# The charge of nucleus X

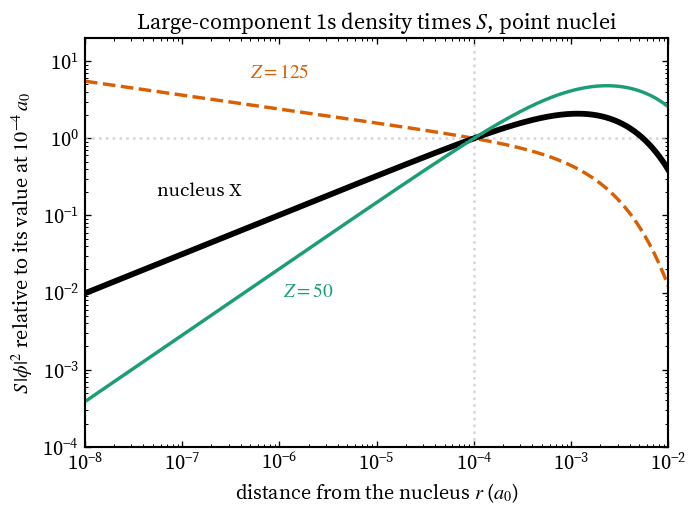

**Mahnoor:** I put X at about $Z=75$. At the left edge, black sits a third of the way up from teal to orange, so I go a third of the way from 50 to 125.

**Teo:** I say it's above 85. You're assuming that height on that edge is linear in $Z$.

**Mahnoor:** All three curves are forced through 1 at $10^{-4}\,a_0$. What else is left to compare?

**Teo:** The slope, which no scaling can change. These are hydrogen-like Dirac 1s states. Close to a point charge, the large component gives $|\phi|^2\propto r^{2\gamma-2}$, with $\gamma=\sqrt{1-(Z\alpha)^2}$ and $\alpha\approx1/137$. The reciprocal mass factor $S$ goes as $r$ there, because the Coulomb energy outgrows the rest energy. So the product has log–log slope $2\gamma-1$. Follow black from $10^{-8}$ to $10^{-6}\,a_0$ and count the decades it climbs.

**Mahnoor:** Divided by two decades across, that makes $\gamma=3/4$. Then

$$Z=\frac{\sqrt{1-\gamma^2}}{\alpha}\approx137\times0.661\approx91.$$

**Teo:** Misreading the slope by 0.02 would move that by less than two units.

**Mahnoor:** Then my interpolation failed because $\gamma$ drops faster and faster with $Z$. Going from teal to black takes 41 charges; black to orange takes only 34, yet tilts the line almost twice as much.

## What the slope says about the density

**Teo:** It also splits the product. $S$ alone would give slope 1. Black is shallower, so $|\phi|^2$ must be growing inward, as $r^{-1/2}$, even while the curve falls.

**Mahnoor:** And on orange that growth beats $S$. The balance tips at $\gamma=1/2$, near $Z=119$.

**Teo:** For point nuclei. A real nucleus this heavy has a radius of about 7 fm, or $1.3\times10^{-4}\,a_0$. The whole stretch you just measured would lie inside it.